\section*{Paired occupations and spin contamination beyond one determinant}

An unrestricted Hartree--Fock (UHF) state is a single Slater determinant, and for such a state the natural occupations and $S_z$ fix $\langle S^2\rangle$. We locate the steps that use the single-determinant assumption, drop it to first order in the electron correlation, and evaluate the correction for the antiferromagnetic four-site Hubbard ring. At each stop marked \textbf{Predict}, answer before reading on.

\subsection*{Conventions}

Set $\hbar=1$. The Hamiltonian $H$ is spin-free, with one- and two-electron terms. All orbitals and states are real, and the electron numbers $N_\alpha\ge N_\beta$ are fixed, with $N=N_\alpha+N_\beta$ and $S_z=(N_\alpha-N_\beta)/2$. In a finite orthonormal spatial basis labelled $r,s$, define for spin $\sigma=\alpha,\beta$
\begin{equation}
E^\sigma_{rs}=c^\dagger_{r\sigma}c_{s\sigma},\qquad
\gamma^\sigma_{rs}=\langle E^\sigma_{rs}\rangle,\qquad
\gamma=\gamma^\alpha+\gamma^\beta .
\end{equation}
The eigenvectors of $\gamma$ are the natural orbitals, and its eigenvalues $n_k$ are their occupations.

The UHF determinant $\Phi$ has $\alpha$ orbitals $\varphi_p$ and $\beta$ orbitals $\chi_q$, with overlaps
\begin{equation}
M_{pq}=\langle\varphi_p|\chi_q\rangle .
\end{equation}
Indices $i,j$ denote occupied orbitals and $a,b$ virtual ones. The occupied block of $M$ has $N_\beta$ singular values $T_i$, with $0\le T_i\le1$.

\subsection*{First use of the assumption: the occupations}

In a determinant each spin orbital is either filled or empty, so $\gamma^\sigma$ is the projector $P^\sigma$ on the occupied orbitals of spin $\sigma$. This is the first use of the assumption.

Orthogonal transformations within each occupied set leave the projectors unchanged. The singular value decomposition supplies transformed orbitals with $\langle\tilde\varphi_i|\tilde\chi_j\rangle=T_i\delta_{ij}$, among which $N_\alpha-N_\beta$ of the $\alpha$ orbitals are orthogonal to every occupied $\beta$ orbital.

\paragraph{Predict.} \emph{Which combinations of $\tilde\varphi_i$ and $\tilde\chi_i$ are eigenvectors of $P^\alpha+P^\beta$, and with what eigenvalues?}

\medskip
Since $P^\alpha\tilde\chi_i=T_i\tilde\varphi_i$ and $P^\beta\tilde\varphi_i=T_i\tilde\chi_i$, the sum and the difference are eigenvectors:
\begin{equation}
\gamma\,(\tilde\varphi_i\pm\tilde\chi_i)=(1\pm T_i)(\tilde\varphi_i\pm\tilde\chi_i).
\label{eq:pairs}
\end{equation}
For $T_i=1$ the difference vanishes and one doubly occupied orbital remains. The $N_\alpha-N_\beta$ unpartnered $\alpha$ orbitals have occupation 1, and orbitals orthogonal to both occupied sets have occupation 0. The same basis gives $\mathrm{tr}(P^\alpha P^\beta)=\sum_iT_i^2$.

\subsection*{Second use: the spin}

Start from $S^2=S_z(S_z+1)+S_-S_+$, with $S_+=\sum_r c^\dagger_{r\alpha}c_{r\beta}$ and $S_-=S_+^\dagger$. Anticommuting the two $\alpha$ operators in $S_-S_+$ gives
\begin{equation}
S^2=S_z(S_z+1)+N_\beta-\sum_{rs}E^\alpha_{rs}E^\beta_{sr}.
\label{eq:S2op}
\end{equation}
The last term is a two-electron operator. Separate its expectation value into a product of averages and a covariance $C$:
\begin{equation}
\langle S^2\rangle=S_z(S_z+1)+N_\beta-\mathrm{tr}(\gamma^\alpha\gamma^\beta)-C,
\label{eq:S2gen}
\end{equation}
\begin{equation}
C=\sum_{rs}\left(\langle E^\alpha_{rs}E^\beta_{sr}\rangle-\gamma^\alpha_{rs}\gamma^\beta_{sr}\right).
\end{equation}

\paragraph{Predict.} \emph{What is $C$ for the determinant $\Phi$?}

\medskip
The determinant is a product of an $\alpha$ string and a $\beta$ string of creation operators, and each $E^\sigma_{rs}$ acts on one string. The average therefore factorises and $C=0$. This is the second use of the assumption, and it yields
\begin{equation}
\langle S^2\rangle_0=S_z(S_z+1)+N_\beta-\sum_iT_i^2 ,
\label{eq:S2uhf}
\end{equation}
where the subscript 0 marks the determinant. The spin contamination, defined as the excess over $S_z(S_z+1)$, is $\sum_i(1+T_i)(1-T_i)$: each pair contributes the product of its two occupations.

\subsection*{Dropping the assumption}

Equation~\eqref{eq:S2gen} holds for any state with the given $N_\alpha$ and $N_\beta$. To express it through occupations, measure the departure of the $\gamma^\sigma$ from projectors by
\begin{equation}
\eta=\sum_\sigma\mathrm{tr}\left[\gamma^\sigma-(\gamma^\sigma)^2\right].
\end{equation}
Expanding $\mathrm{tr}\,\gamma^2$ gives $\frac12\sum_kn_k(2-n_k)=\frac12N+\frac12\eta-\mathrm{tr}(\gamma^\alpha\gamma^\beta)$. With $S_z+N_\beta=N/2$, Eq.~\eqref{eq:S2gen} becomes
\begin{equation}
\langle S^2\rangle=S_z^2+\frac12\sum_kn_k(2-n_k)-\frac{\eta}{2}-C .
\label{eq:master}
\end{equation}
The two uses of the assumption now appear as two separate terms, $\eta$ and $C$, both zero for a determinant.

To find which of them appears first, use the M{\o}ller--Plesset partition
\begin{equation}
H(\lambda)=F+\lambda(H-F),
\end{equation}
where $F$ is the many-electron Fock operator of the self-consistent UHF solution. Take canonical orbitals, with energies $\varepsilon^\sigma_p$, and suppose that $\Phi$ is the nondegenerate ground state of $F$ at the given $N_\alpha$ and $N_\beta$. The normalised ground state of $H(\lambda)$ is then $\Phi+\lambda\Phi_1+O(\lambda^2)$, with $\Phi_1$ orthogonal to $\Phi$.

By Brillouin's theorem, which holds for a self-consistent determinant, $\Phi_1$ contains no single excitations. A two-electron operator cannot excite more than two electrons, so $\Phi_1$ consists of double excitations. Its opposite-spin part is
\begin{equation}
\Phi_1^{\alpha\beta}=\sum_{iajb}A_{ij}^{ab}\,E^\alpha_{ai}E^\beta_{bj}\Phi,\qquad
A_{ij}^{ab}=-\frac{(ai|bj)}{\varepsilon^\alpha_a-\varepsilon^\alpha_i+\varepsilon^\beta_b-\varepsilon^\beta_j}.
\label{eq:amp}
\end{equation}
Here $E^\alpha_{ai}$ moves an electron from $\varphi_i$ to $\varphi_a$, $E^\beta_{bj}$ moves one from $\chi_j$ to $\chi_b$, and $(ai|bj)$ is the interaction integral between the products $\varphi_a\varphi_i$ and $\chi_b\chi_j$.

\paragraph{Predict.} \emph{Which changes at first order in $\lambda$: the occupations, $\langle S^2\rangle$, or both?}

\medskip
The first-order change of the average of a real symmetric operator $O$ is $2\lambda\langle\Phi_1|O|\Phi\rangle$. A one-electron operator cannot connect $\Phi$ to a double excitation, so
\begin{equation}
\gamma^\sigma=P^\sigma+O(\lambda^2),\qquad \eta=O(\lambda^2).
\end{equation}
By Weyl's inequality, the eigenvalues of a symmetric matrix move by no more than the norm of the symmetric matrix added to it. The occupations $1\pm T_i$ and 1 thus survive through first order, even where they are degenerate.

The two-electron term of Eq.~\eqref{eq:S2op} does reach double excitations. In the UHF orbitals it reads
\begin{equation}
\sum_{rs}E^\alpha_{rs}E^\beta_{sr}
=\sum_{pp'qq'}M_{pq}M_{p'q'}\,E^\alpha_{pp'}E^\beta_{q'q}.
\end{equation}
It moves at most one electron of each spin, so the same-spin part of $\Phi_1$ drops out. The coefficient of $E^\alpha_{ai}E^\beta_{bj}$ is $M_{aj}M_{ib}$, and the minus sign in Eq.~\eqref{eq:S2op} then gives
\begin{equation}
\langle S^2\rangle=\langle S^2\rangle_0+\lambda\,\delta+O(\lambda^2),\qquad
\delta=-2\sum_{iajb}A_{ij}^{ab}M_{aj}M_{ib}.
\label{eq:delta}
\end{equation}
This is the first correction. In Eq.~\eqref{eq:master} it belongs to the covariance, $C=-\lambda\delta+O(\lambda^2)$. The link between occupations and spin is therefore broken at first order whenever $\delta\ne0$, while the pairing of the occupations is still intact. If the occupied $\beta$ space lies inside the occupied $\alpha$ space, all $M_{aj}$ vanish and so does $\delta$.

\subsection*{The antiferromagnetic ring}

Take four sites $s=0,1,2,3$, with site 4 identified with site 0, and $N_\alpha=N_\beta=2$:
\begin{equation}
H=-t\sum_{s,\sigma}\left(E^\sigma_{s,s+1}+E^\sigma_{s+1,s}\right)+U\sum_sE^\alpha_{ss}E^\beta_{ss},\qquad t,U>0 .
\end{equation}
For site densities $\frac12+m(-1)^s$ of spin $\alpha$ and $\frac12-m(-1)^s$ of spin $\beta$, with $m>0$, the mean field is $-\Delta(-1)^s$ for $\alpha$ and $+\Delta(-1)^s$ for $\beta$, where $\Delta=Um$. We omit the common shift $U/2$, which cancels in Eq.~\eqref{eq:amp}.

The hopping term has the eigenvectors
\begin{equation}
\begin{aligned}
u&=\tfrac12(1,1,1,1), & v&=\tfrac12(1,-1,1,-1),\\
w_{\rm e}&=\tfrac{1}{\sqrt2}(1,0,-1,0), & w_{\rm o}&=\tfrac{1}{\sqrt2}(0,1,0,-1),
\end{aligned}
\end{equation}
with energies $-2t$ for $u$, $+2t$ for $v$ and zero for the other two. The staggered field mixes $u$ with $v$, and it shifts $w_{\rm e}$ and $w_{\rm o}$ in opposite directions. Define
\begin{equation}
W=\sqrt{4t^2+\Delta^2},\qquad \cos\theta=\frac{2t}{W},\qquad x=\sin\theta=\frac{\Delta}{W}.
\end{equation}
The canonical orbitals and their energies, which are the same for both spins, are
\begin{equation}
\begin{aligned}
\varphi_1&=u\cos\tfrac\theta2+v\sin\tfrac\theta2, & \chi_1&=u\cos\tfrac\theta2-v\sin\tfrac\theta2, & \varepsilon_1&=-W,\\
\varphi_2&=w_{\rm e}, & \chi_2&=w_{\rm o}, & \varepsilon_2&=-\Delta,\\
\varphi_3&=w_{\rm o}, & \chi_3&=w_{\rm e}, & \varepsilon_3&=+\Delta,\\
\varphi_4&=u\sin\tfrac\theta2-v\cos\tfrac\theta2, & \chi_4&=u\sin\tfrac\theta2+v\cos\tfrac\theta2, & \varepsilon_4&=+W.
\end{aligned}
\end{equation}
Orbitals 1 and 2 are occupied, and the gap $2\Delta$ makes $\Phi$ nondegenerate. The $\alpha$ density $\varphi_1^2+\varphi_2^2$ gives $m=(1+x)/4$, so self-consistency requires
\begin{equation}
\frac UW=\frac{4x}{1+x},\qquad\text{or}\qquad
\frac Ut=\frac{8x}{(1+x)\sqrt{1-x^2}} .
\label{eq:gap}
\end{equation}
The last expression increases monotonically from zero to infinity on $0<x<1$, so each $U/t$ has one solution.

\paragraph{Predict.} \emph{Read off $T_1$ and $T_2$. Does the contamination vanish as $U\to0$?}

\medskip
The nonzero overlaps are
\begin{equation}
M_{11}=-M_{44}=\cos\theta,\qquad M_{14}=M_{41}=x,\qquad M_{23}=M_{32}=1 .
\end{equation}
Hence $T_1=\cos\theta$ and $T_2=0$. Equations~\eqref{eq:pairs} and \eqref{eq:S2uhf} give the occupations $1+\cos\theta$, 1, 1, $1-\cos\theta$ and
\begin{equation}
\langle S^2\rangle_0=2-\cos^2\theta=1+x^2 .
\end{equation}
The contamination tends to 1 as $U\to0$, because $\varphi_2$ and $\chi_2$ lie on different sublattices for every $U>0$.

\subsection*{The correction on the ring}

The product $M_{aj}M_{ib}$ is nonzero when $(a,j)$ is $(4,1)$ or $(3,2)$ and $(i,b)$ is $(1,4)$ or $(2,3)$. Four excitations therefore enter Eq.~\eqref{eq:delta}, with integrals
\begin{equation}
(ai|bj)=U\sum_s\varphi_a(s)\varphi_i(s)\chi_b(s)\chi_j(s).
\end{equation}

\paragraph{Predict.} \emph{The excitation $2\to3$ of both spins has the largest overlap factor, $M_{32}M_{23}=1$, and the smallest denominator, $4\Delta$. How much does it contribute?}

\medskip
It contributes nothing: $w_{\rm e}$ and $w_{\rm o}$ share no site, so $\varphi_3\varphi_2=0$ and the integral vanishes.

For the excitation $1\to4$ of both spins, $\chi_4\chi_1=-\varphi_4\varphi_1=\frac14(-1)^s\cos\theta$, and the integral is $-U(1-x^2)/4$. For $\alpha$: $1\to3$ with $\beta$: $2\to4$, the factor $\varphi_3\chi_2=w_{\rm o}^2$ selects the odd sites, where $\varphi_1\chi_4=-\frac14(\cos\frac\theta2-\sin\frac\theta2)^2=-(1-x)/4$. The other mixed excitation gives the same value on the even sites. Eliminating $U/W$ with Eq.~\eqref{eq:gap} and using $\Delta=xW$ gives the amplitudes:

\begin{center}
\begin{tabular}{cccccc}
\hline
$\alpha$: $i\to a$ & $\beta$: $j\to b$ & $M_{aj}M_{ib}$ & $(ai|bj)$ & denominator & $A_{ij}^{ab}$\\
\hline
$1\to4$ & $1\to4$ & $x^2$ & $-U(1-x^2)/4$ & $4W$ & $x(1-x)/4$\\
$1\to3$ & $2\to4$ & $x$ & $-U(1-x)/4$ & $2(W+\Delta)$ & $x(1-x)/[2(1+x)^2]$\\
$2\to4$ & $1\to3$ & $x$ & $-U(1-x)/4$ & $2(W+\Delta)$ & $x(1-x)/[2(1+x)^2]$\\
$2\to3$ & $2\to3$ & $1$ & $0$ & $4\Delta$ & $0$\\
\hline
\end{tabular}
\end{center}

Their sum in Eq.~\eqref{eq:delta} is
\begin{equation}
\delta=-x^2(1-x)\left[\frac x2+\frac{2}{(1+x)^2}\right].
\label{eq:ring}
\end{equation}
It is negative for $0<x<1$, so first-order correlation lowers the contamination. The second term in the bracket comes from the two mixed excitations. It exceeds $\frac12$ while the first term is below $\frac12$, so these excitations supply the larger part.

\subsection*{How large is it?}

For the assumed model ratio $U/t=4$, Eq.~\eqref{eq:gap} gives $x=0.6323$. The occupations are 1.775, 1, 1 and 0.225, and
\begin{equation}
\langle S^2\rangle_0=1.3998,\qquad \delta=-0.1568.
\end{equation}
The mixed excitations supply 70.4\% of $\delta$. Truncated at first order and evaluated at $\lambda=1$, the series gives $\langle S^2\rangle=1.243$, with the occupations unchanged.

For a check that does not use the amplitudes, diagonalise $H(\lambda)+\mu S^2$ in the 36 determinants with $N_\alpha=N_\beta=2$. By the Hellmann--Feynman theorem, the $\mu$ derivative of the nondegenerate lowest eigenvalue at $\mu=0$ is $\langle S^2\rangle$, so its mixed derivative at $\lambda=\mu=0$ is $\delta$. Central differences give $-0.1568$.

\paragraph{Predict.} \emph{Does $|\delta|$ keep growing with $U/t$?}

\medskip
It does not, since Eq.~\eqref{eq:ring} vanishes at both ends of the range of $x$. Equation~\eqref{eq:gap} gives $x\simeq U/(8t)$ at weak coupling and $1-x\simeq8t^2/U^2$ at strong coupling, so to leading order
\begin{equation}
\begin{aligned}
U\ll t:&\quad \langle S^2\rangle_0\simeq1+\frac{U^2}{64t^2}, & \delta&\simeq-\frac{U^2}{32t^2},\\
U\gg t:&\quad \langle S^2\rangle_0\simeq2-\frac{16t^2}{U^2}, & \delta&\simeq-\frac{8t^2}{U^2}.
\end{aligned}
\end{equation}
Numerical maximisation of $|\delta|$ in Eq.~\eqref{eq:ring} gives 0.157 at $U/t=4.0$. For a set of assumed ratios the values are:

\begin{center}
\begin{tabular}{ccccc}
\hline
$U/t$ & $T_1$ & $\langle S^2\rangle_0$ & $\delta$ & $|\delta|/\langle S^2\rangle_0$ (\%)\\
\hline
1 & 0.990 & 1.020 & $-0.028$ & 2.7\\
2 & 0.950 & 1.097 & $-0.088$ & 8.0\\
4 & 0.775 & 1.400 & $-0.157$ & 11.2\\
8 & 0.469 & 1.780 & $-0.092$ & 5.1\\
16 & 0.246 & 1.939 & $-0.029$ & 1.5\\
\hline
\end{tabular}
\end{center}

\paragraph{Predict.} \emph{What share of the full change in $\langle S^2\rangle$ between $\lambda=0$ and $\lambda=1$ does $\delta$ account for?}

\medskip
By Lieb's theorem, the half-filled repulsive Hubbard model on a connected bipartite lattice with equal sublattices has a unique ground state, which is a singlet. The ring meets these conditions, so the full change is $-\langle S^2\rangle_0$, and the last column of the table is the share supplied by first order. At $U/t=4$ that share is 11.2\%, and first order leaves a contamination of 1.243 , whereas the ground state at $\lambda=1$ has none. Since $\langle S^2\rangle_0>1$ and the maximum of $|\delta|$ is below $\frac16$, the first correction removes less than a sixth of the contamination of this ring at any $U>0$.

The expectation value $\langle S^2\rangle$ of the half-filled ring is plotted against $U/t$ for the UHF determinant, for the first-order series evaluated at $\lambda=1$, and for the singlet ground state. The determinant's value rises from 1 towards 2, and the first-order curve lies below it by $|\delta|$, a gap that is widest at $U/t=4.0$ and closes at both weak and strong coupling. Both curves stay far above the exact value of zero over the whole range.

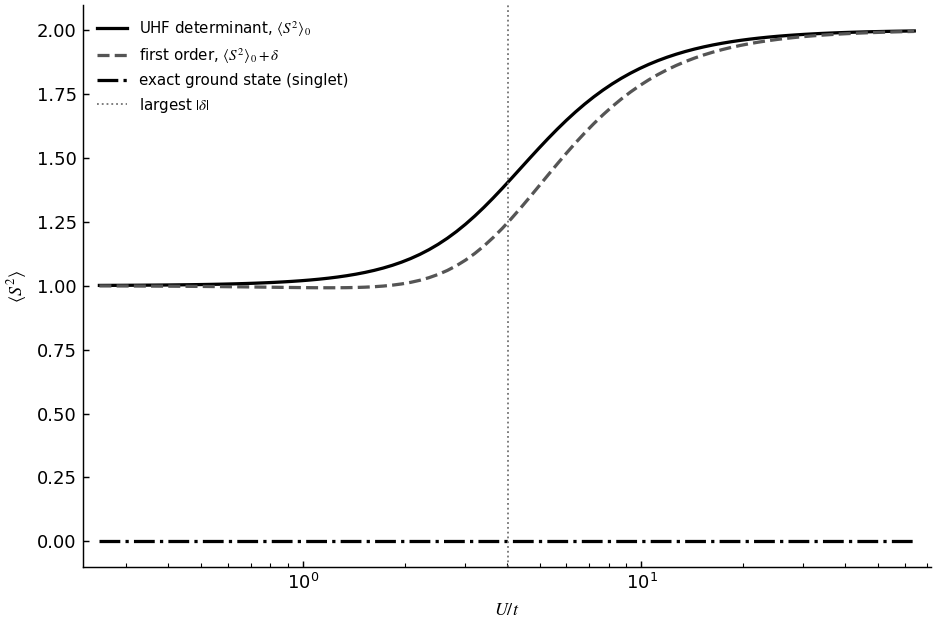

